Kinetic-energy rise in the frozen-orbital Pauli repulsion of two 1s² shells

Model and conventions

Atomic units are used: lengths are in bohr and energies in hartree. Two nuclei A and B, each of charge Z ≥ 1, are fixed a distance R > 0 apart. Each carries two electrons of opposite spin in a normalised 1s orbital of exponent ζ > 0,

a = (ζ³/π)^(1/2) exp(−ζ r_A),   b = (ζ³/π)^(1/2) exp(−ζ r_B),

where r_A and r_B are the distances from the nuclei. The Hamiltonian H is nonrelativistic. It contains the kinetic energy T = −∇²/2 and the attraction V = −Z/r_A − Z/r_B for each electron, the repulsion 1/r₁₂ for each pair of electrons, and the nuclear repulsion Z²/R. We write

ρ = ζR,   S = ⟨a|b⟩,   D = 1 − S²,   T_ab = ⟨a|T|b⟩,

and likewise for other matrix elements.

Two normalised states are compared. The reference state Φ is the product of the two separate shell determinants, with electrons 1 and 2 on A and electrons 3 and 4 on B. The state Ψ is the determinant of all four spin orbitals a↑, a↓, b↑, b↓. The orbitals are frozen, which means that ζ is the same in both states and at every R. The net Pauli repulsion is defined as

E_P = ⟨Ψ|H|Ψ⟩ − ⟨Φ|H|Φ⟩ = ΔT_tot + ΔV_ne + ΔV_ee.

The three terms are the changes, from Φ to Ψ, of the kinetic energy, the electron–nucleus attraction and the electron–electron repulsion. The nuclear repulsion cancels. The symbol ΔT without a subscript is the kinetic-energy change of one same-spin pair.

Question 1. Evaluate the overlap, attraction and kinetic integrals of the two orbitals.

Solution. Use the spheroidal coordinates ξ = (r_A + r_B)/R and η = (r_A − r_B)/R, with ξ ≥ 1 and −1 ≤ η ≤ 1. After integration over the azimuth the volume element is (πR³/4)(ξ² − η²) dξ dη, and the orbital product is ab = (ζ³/π) exp(−ρξ). Hence

S = (ρ³/4) ∫∫ (ξ² − η²) exp(−ρξ) dξ dη = exp(−ρ)(1 + ρ + ρ²/3).   (1)

The derivative dS/dρ = −(ρ/3)(1 + ρ) exp(−ρ) is negative, so S falls from 1 towards 0. Thus 0 < S < 1 and D > 0 at every R > 0.

Since r_A = R(ξ + η)/2, the factor 1/r_A cancels one factor of the volume element. This gives ⟨a|1/r_A|b⟩ = ⟨a|1/r_B|b⟩ = ζk, with

k = (ρ²/2) ∫∫ (ξ − η) exp(−ρξ) dξ dη = exp(−ρ)(1 + ρ).   (2)

In the variable y = ζr_A the density a² has the radial distribution 4y² exp(−2y). By the shell theorem, charge inside the radius R acts at B as if it sat at A, and each shell outside contributes the reciprocal of its own radius. Therefore ⟨a|1/r_A|a⟩ = ζ and ⟨a|1/r_B|a⟩ = ζj, with

j = 1/ρ − (1 + 1/ρ) exp(−2ρ).   (3)

The radial Laplacian gives Ta = (−ζ²/2 + ζ/r_A)a. Projecting this on a and on b yields

T_aa = T_bb = ζ²/2,
T_ab = ζ²(k − S/2) = (ζ²/2) exp(−ρ)(1 + ρ − ρ²/3).   (4)

Question 2. Solve the two-orbital model for the kinetic energy of Ψ, and find the sign of the change.

Solution. Two spatial functions are the fewest that can hold four electrons. All four spin orbitals are then occupied, so the basis admits one determinant and there is no coefficient to vary.

A nonsingular linear transformation of the occupied orbitals multiplies a determinant by a constant. We may therefore replace a and b by the orthonormal pair

g = (a + b)/[2(1 + S)]^(1/2),   u = (a − b)/[2(1 − S)]^(1/2),

and Ψ is the configuration g²u². The kinetic energies of these orbitals are

T_g = (T_aa + T_ab)/(1 + S),   T_u = (T_aa − T_ab)/(1 − S).

Introduce the difference δ = S T_aa − T_ab. By (1), (2) and (4),

δ = ζ²(S − k) = (ζ²/3) ρ² exp(−ρ) > 0.   (5)

Substituting T_ab = S T_aa − δ gives

T_g = T_aa − δ/(1 + S),   T_u = T_aa + δ/(1 − S).   (6)

The even orbital g has less kinetic energy than an atomic orbital. The odd orbital u, which has a node on the midplane, has more. The rise is larger than the fall because 1 − S < 1 + S.

For each spin, Φ has one electron in a and one in b, while Ψ has one in g and one in u. The change per same-spin pair is

ΔT = T_g + T_u − 2T_aa = 2Sδ/(1 − S²),

and with (5),

ΔT = (2/3) ζ² ρ² exp(−ρ) S/(1 − S²).   (7)

The two spins contribute equally, so for the two shells

ΔT_tot = 2ΔT = ζ² t,   t = (4/3) ρ² exp(−ρ) S/D.   (8)

Answer. Every factor in (7) is positive, so the kinetic energy rises at every finite R > 0 and for every ζ. Two hydrogen atoms with parallel spins form one such pair with ζ = 1, and for them ΔT = (2/3) R² exp(−R) S/(1 − S²).

Question 3. Find the limits of ΔT at small and large distance, and check the first one independently.

Solution. For small ρ, equation (1) gives S = 1 − ρ²/6 + O(ρ⁴), so D/ρ² → 1/3. Then (6) and (7) give

T_g → ζ²/2,   T_u → 5ζ²/2,   ΔT → 2ζ²   as ρ → 0.

For the check, let the centres merge. Then g becomes a, and u becomes proportional to the derivative of a along the axis, that is, to cos θ exp(−ζr), with θ the polar angle. This function has angular momentum l = 1 and the same radial factor as a. Its radial kinetic energy is therefore ζ²/2. Its centrifugal energy is l(l + 1)⟨1/r²⟩/2 = 2ζ², because ⟨1/r²⟩ = 2ζ² for that radial factor. The sum is 5ζ²/2, as found above, and the limiting rise equals the centrifugal energy of u.

For large ρ the overlap approaches (ρ²/3) exp(−ρ) in ratio, and D → 1. Hence

ΔT/(ζ²S²) → 2,   t/S² → 4   as ρ → ∞.   (9)

Answer. The rise per pair tends to the finite value 2ζ² at contact and decays as 2ζ²S² at large distance.

Question 4. Derive the formula for two arbitrary real orbitals and compare it with the model.

Solution. Take any linearly independent set of occupied spin orbitals with overlap matrix M, and let O be the matrix of a one-electron operator in that set. Transformation with M^(−1/2) makes the set orthonormal without changing the normalised determinant. The expectation value of the operator, summed over the electrons, is then

tr[M^(−1/2) O M^(−1/2)] = tr(M⁻¹O).

Spin orbitals of opposite spin are orthogonal, and a spin-free operator does not connect them. The trace therefore splits into one part for each spin, and overlap between electrons of opposite spin contributes nothing to the change.

For one spin, let a and b be any two real, normalised, linearly independent orbitals of finite kinetic energy. The matrix M has diagonal elements 1 and off-diagonal elements S, so M⁻¹ has diagonal elements 1/D and off-diagonal elements −S/D. The trace is (O_aa + O_bb − 2S O_ab)/D. Subtracting the product-state value O_aa + O_bb leaves

ΔO = S[S(O_aa + O_bb) − 2O_ab]/(1 − S²).   (10)

For the kinetic energy this is the general statement

ΔT = S[S(T_aa + T_bb) − 2T_ab]/(1 − S²)   per same-spin pair.   (11)

Answer. When T_aa = T_bb, the square bracket in (11) is 2δ, and (11) becomes 2Sδ/(1 − S²). The model of Question 2 reproduces the general statement to all orders in S.

Question 5. Does a positive ΔT follow from (11) for every pair of orbitals?

Solution. First take two 1s orbitals with different exponents ζ_a and ζ_b. Let e_A and e_B be the unit vectors pointing from the nuclei to the electron, so that ∇a = −ζ_a e_A a and ∇b = −ζ_b e_B b. Integration by parts gives

T_aa = ζ_a²/2,   T_bb = ζ_b²/2,   T_ab = (ζ_a ζ_b/2) ∫ ab e_A·e_B d³r.

With S = ∫ ab d³r, the bracket of (11) becomes the integral of a square:

S(T_aa + T_bb) − 2T_ab = (1/2) ∫ ab |ζ_a e_A − ζ_b e_B|² d³r.   (12)

Both orbitals are positive everywhere, so S and the integral in (12) are positive at every R > 0. The rise found in the model thus holds for any two 1s exponents.

Now take the two lowest real eigenfunctions χ₁ and χ₂ of a particle in a one-dimensional box, with kinetic energies ε₁ < ε₂. For 0 < S < 1 choose

a = χ₂,   b = Sχ₂ + D^(1/2) χ₁.

These are normalised and have overlap S. Their matrix elements are T_aa = ε₂, T_ab = Sε₂ and T_bb = S²ε₂ + Dε₁, and (11) gives

ΔT = −S²(ε₂ − ε₁) < 0.

Here antisymmetrisation removes from b its component along a, which is the component of higher kinetic energy.

Answer. No. Formula (11) holds for any pair that meets the conditions of Question 4, but its sign depends on the orbitals. It is positive for two 1s functions.

Question 6. Return to equal exponents and find ΔV_ne and ΔV_ee.

The two-electron integrals are supplied. With (pq|rs) = ∫∫ p(1)q(1) r(2)s(2)/r₁₂ d³r₁ d³r₂, write

(aa|aa) = ζU,   (aa|bb) = ζJ,   (aa|ab) = ζL,   (ab|ab) = ζK.

Interchanging a and b leaves each integral unchanged. Their values are

U = 5/8,
J = 1/ρ − exp(−2ρ)(1/ρ + 11/8 + 3ρ/4 + ρ²/6),
L = exp(−ρ)[ρ + 1/8 + 5/(16ρ)] − exp(−3ρ)[1/8 + 5/(16ρ)],
K = (1/5) exp(−2ρ)(25/8 − 23ρ/4 − 3ρ² − ρ³/3)
    + [6/(5ρ)][S²(γ + ln ρ) − 2SQ Ei(−2ρ) + Q² Ei(−4ρ)].

Here Q = exp(ρ)(1 − ρ + ρ²/3), γ is Euler's constant, and Ei(−y) is minus the integral of exp(−x)/x from y to infinity.

Solution. The attraction is a one-electron operator, so (10) applies. From (2) and (3), V_aa = V_bb = −Zζ(1 + j) and V_ab = −2Zζk. Counting both spins,

ΔV_ne = Zζ v,   v = −4S[S(1 + j) − 2k]/D.   (13)

To find the sign, note that 1 + j = (1 + 1/ρ)[1 − exp(−2ρ)]. Inserting this together with (1) and (2) factorises the bracket, and

v = −4S exp(−2ρ)(1 + 1/ρ)(Q − S)/D.   (14)

The difference Q − S vanishes at ρ = 0, and its derivative is

d(Q − S)/dρ = (2ρ/3)(ρ cosh ρ − sinh ρ).

This is positive because tanh ρ < ρ for ρ > 0. Hence Q > S and v < 0 at every distance. For small ρ the leading term of Q − S is 2ρ⁵/45, so v → 0 as ρ → 0.

For the electron repulsion, the Slater–Condon rules for g²u² give

⟨V_ee⟩ = (gg|gg) + (uu|uu) + 4(gg|uu) − 2(gu|gu).

The required orbital products are

g² = (a² + b² + 2ab)/[2(1 + S)],
u² = (a² + b² − 2ab)/[2(1 − S)],
gu = (a² − b²)/(2D^(1/2)).

They lead to

(gg|gg) = ζ[(U + J)/2 + K + 2L]/(1 + S)²,
(uu|uu) = ζ[(U + J)/2 + K − 2L]/(1 − S)²,
(gg|uu) = ζ[(U + J)/2 − K]/D,
(gu|gu) = ζ(U − J)/(2D).

Over the common denominator D² the sum is

⟨V_ee⟩ = ζ[2U + (4 − 2S²)J − 8SL + (6S² − 2)K]/D².

The state Φ has two electron pairs within a shell and four between the shells, so its repulsion is ζ(2U + 4J). The difference is

ΔV_ee = ζw,
w = [2S²(2 − S²)U + 2S²(3 − 2S²)J − 8SL + 2(3S² − 1)K]/D².   (15)

Answer. The changes are (14) and (15). The electron–nucleus energy falls at every distance and so opposes the kinetic-energy rise.

Question 7. Does the kinetic-energy rise exceed the net Pauli repulsion?

Solution. Adding (8), (13) and (15) gives the closed form

E_P = ζ² t + ζ(Zv + w),   (16)

in which t, v and w depend on ρ alone. Because v < 0 and Z ≥ 1,

ΔT_tot − E_P = −ζ(Zv + w) ≥ −ζ(v + w).   (17)

If v + w < 0 at some ρ, then ΔT_tot > E_P at that ρ for every ζ > 0 and every Z ≥ 1. One table therefore serves for all such shells.

Table 1. Dimensionless functions of the model.

ρ | S | t | v | w | v + w
1 | 0.858 | 1.60 | −0.168 | −0.203 | −0.372
2 | 0.586 | 0.645 | −0.184 | −0.102 | −0.287
3 | 0.349 | 0.237 | −0.104 | −0.0300 | −0.133
4 | 0.189 | 0.0767 | −0.0419 | −0.00492 | −0.0468
6 | 0.0471 | 0.00562 | −0.00382 | 3.68 × 10⁻⁴ | −0.00345
8 | 0.0102 | 2.91 × 10⁻⁴ | −2.20 × 10⁻⁴ | 4.78 × 10⁻⁵ | −1.72 × 10⁻⁴

The function w changes sign between ρ = 4 and ρ = 6, but v + w is negative in every row. Evaluation of (14) and (15) at the points ρ = 1/2, 1, 3/2, …, 20 gives v + w < 0 at each of them.

At large ρ the comparison can be made analytically. There j → 0 and k/S → 0, so (13) gives v/S² → −4. In (15), J falls as 1/ρ and L/S as 3/ρ. Since Ei(−y) behaves as −exp(−y)/y, the ratio K/S² falls as (6 ln ρ)/(5ρ). What remains is w/S² → 4U = 5/2. Together with (9) these limits give

E_P/ΔT_tot → 1 − (Z − 5/8)/ζ   as ρ → ∞.   (18)

This limit is below 1 for Z ≥ 1. It is positive, so that E_P is repulsive at large distance, if ζ > Z − 5/8.

Answer. The kinetic-energy rise exceeds E_P at all the distances evaluated and at all sufficiently large distances, for every ζ > 0 and Z ≥ 1.

Question 8. Evaluate the model for two Li⁺ ions, with the exponent that minimises the energy of one shell. Compare ΔT_tot with E_P and with the whole interaction energy.

Solution. An isolated shell has the energy

E_shell = ζ² − 2Zζ + 5ζ/8,

which is least at ζ = Z − 5/16. For Z = 3 this is ζ = 2.6875. All the numbers below are those of the frozen single-exponent model.

Work through the case ρ = 2, that is, R = 0.744 bohr or 0.394 Å. Equations (1), (4) and (5) give S = 0.5865 and, in hartree,

T_aa = 3.611,   T_ab = 0.8146,   δ = 1.303.

By (6), T_g = 2.790 and T_u = 6.763 hartree. The even orbital lies 0.8215 hartree below T_aa, and the odd one lies 3.152 hartree above it. The difference is ΔT = 2.330 hartree per pair. Direct substitution in the general formula (11) gives 2.330 hartree, in agreement.

For both spins, ΔT_tot = 127 eV. The two potential terms together lower the energy by 47.9 eV, which leaves E_P = 78.9 eV.

The whole interaction energy also contains the electrostatic energy E_els of the unchanged charge distributions. This consists of the nuclear repulsion, the attraction of each of the four electrons to the other nucleus, and the four electron pairs between the shells:

E_els = ⟨Φ|H|Φ⟩ − 2E_shell = ζ(Z²/ρ − 4Zj + 4J),
E_int = ⟨Ψ|H|Ψ⟩ − 2E_shell = E_els + E_P.   (19)

Table 2. Two Li⁺ shells, with R in bohr and energies in hartree.

ρ | R | ΔT_tot | ΔV_ne + ΔV_ee | E_P | E_P/ΔT_tot | E_int
1 | 0.372 | 11.6 | −1.91 | 9.65 | 0.835 | 16.3
2 | 0.744 | 4.66 | −1.76 | 2.90 | 0.622 | 4.33
3 | 1.12 | 1.71 | −0.915 | 0.797 | 0.465 | 1.65
4 | 1.49 | 0.554 | −0.351 | 0.203 | 0.367 | 0.862
6 | 2.23 | 0.0406 | −0.0298 | 0.0107 | 0.265 | 0.458
8 | 2.98 | 0.00210 | −0.00165 | 4.57 × 10⁻⁴ | 0.217 | 0.336

In every row 0 < E_P < ΔT_tot, and the ratio falls from each row to the next. With ζ = Z − 5/16 its limit (18) becomes 5/(16ζ), which is 0.116 for Li⁺.

The corresponding inequality with E_int fails at both ends of the range of R. As R → 0, ΔT_tot tends to 4ζ², the electron–nucleus energy of Ψ tends to −8Zζ, and the electron repulsion stays positive. The term Z²/R grows without bound, so E_int exceeds ΔT_tot. As R → ∞, E_els approaches (Z − 2)²/R, which is 1/R for Li⁺, while ΔT_tot and E_P decay exponentially. So E_int again exceeds ΔT_tot.

By (16) and (19), the two quantities are equal where

Z²/ρ − 4Zj + 4J + Zv + w = 0.

For Li⁺ this equation has roots at ρ = 1.70 and ρ = 3.12, that is, at R = 0.632 and 1.16 bohr. In the two rows of Table 2 that lie between these roots ΔT_tot is larger than E_int, and in the other four it is smaller.

The energies ΔT_tot, E_P and E_int of two Li⁺ shells are plotted on a logarithmic scale against ρ, with Z = 3 and ζ = 2.6875 held fixed. The net Pauli repulsion lies below the kinetic-energy rise throughout and becomes a smaller fraction of it as the ions separate. The whole interaction energy dips slightly below ΔT_tot only between the marked roots ρ = 1.70 and ρ = 3.12, and at larger distance it decays far more slowly because of the Coulomb repulsion of the ions.

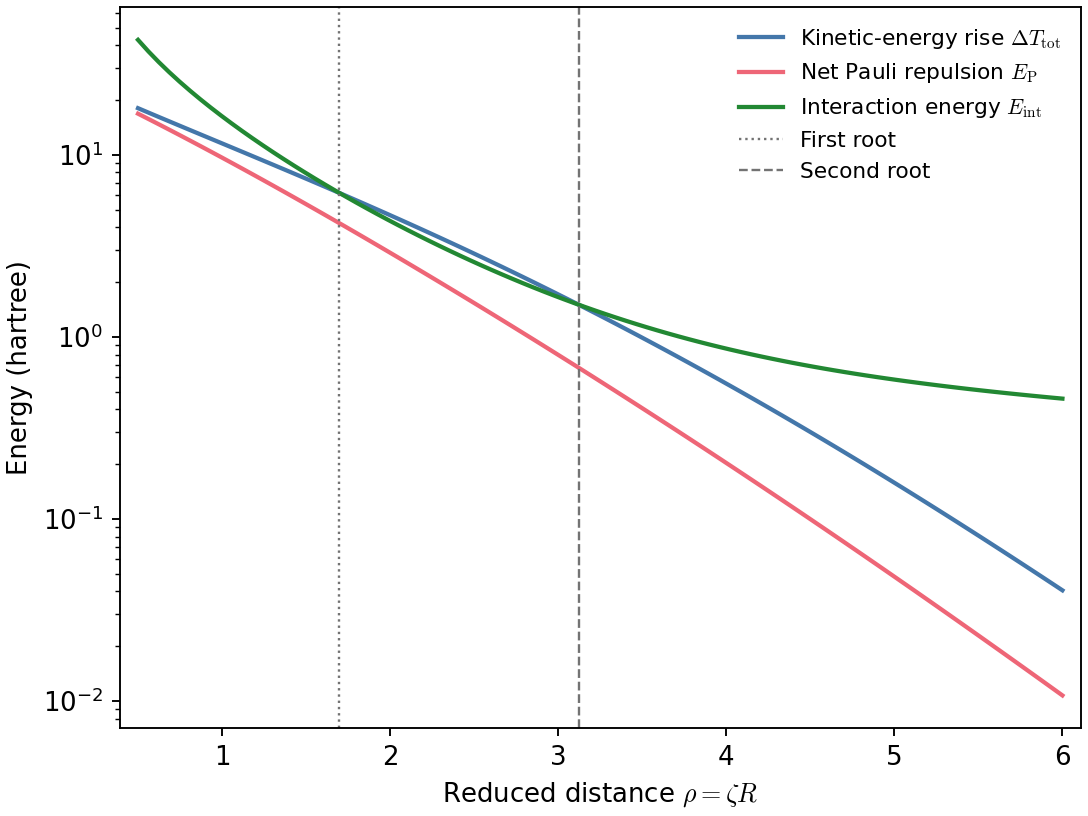

Answer. For fixed nuclei and frozen 1s orbitals, antisymmetrisation raises the kinetic energy of the two shells by (4/3) ζ² ρ² exp(−ρ) S/(1 − S²), which is positive at every distance. In each tabulated Li⁺ case the potential energy falls by a smaller amount. The net Pauli repulsion there is the part of the kinetic-energy rise that this fall leaves uncancelled.